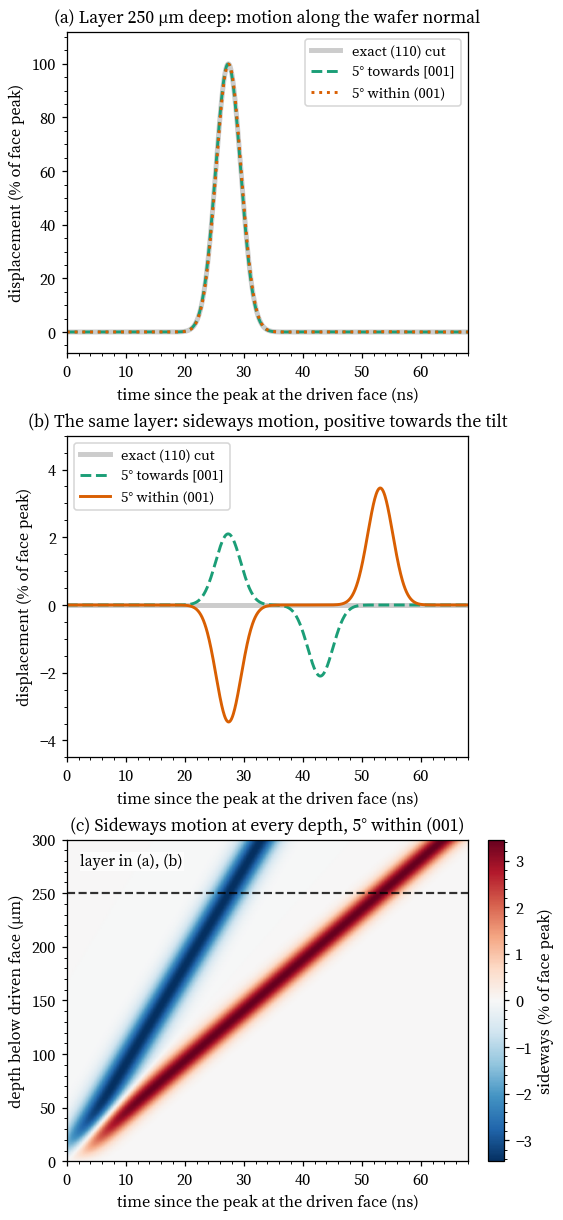

The authors conclude that the sideways peak heights in panel (b) give the relative strength of the elastic coupling for the two 5° miscuts of silicon. This doesn't follow from the figure alone. The heights are displacements, whereas the coupling $K$ is a stiffness: the shear stress per unit strain along the wafer normal.

Follow the layer at 250 µm in the wafer tilted within (001), along the dashed line in panel (c). In the blue band the fast wave carries it forward and slightly away from the tilt. It returns to rest, and in the red band the slow wave moves it sideways the other way. Traced back to the driven face, the bands merge and cancel, because the face moves only along the normal. The two waves therefore start with equal and opposite sideways parts.

For plane waves in linear elasticity, this starting condition fixes the height of either sideways peak, as a fraction of the face peak:

$$h=\frac{|K|}{\rho\,(v_f^2-v_s^2)},$$

where $\rho$ is the density and $v_f$, $v_s$ are the fast and slow wave speeds. The same coupling thus produces less sideways motion when the two speeds lie further apart.

The speeds follow from the layer's depth and its arrival times. The fast peak comes at about 27 ns in both tilted wafers, the slow one at about 53 ns (orange) or 43 ns (green). The density cancels in the comparison, so the orange-to-green ratio of heights must be multiplied by

$$\frac{1/27^2-1/53^2}{1/27^2-1/43^2}\approx1.22 .$$

With the heights read from panel (b), the coupling for the tilt within (001) comes out close to twice that for the tilt towards [001], a larger contrast than the peaks themselves show.

I ask the authors to state the condition at the driven face, give the relation above and compare $K$ instead of $h$. A value of $K$ in GPa also requires the density, which no panel supplies. With 2330 kg/m³, the orange trace gives about 5 GPa.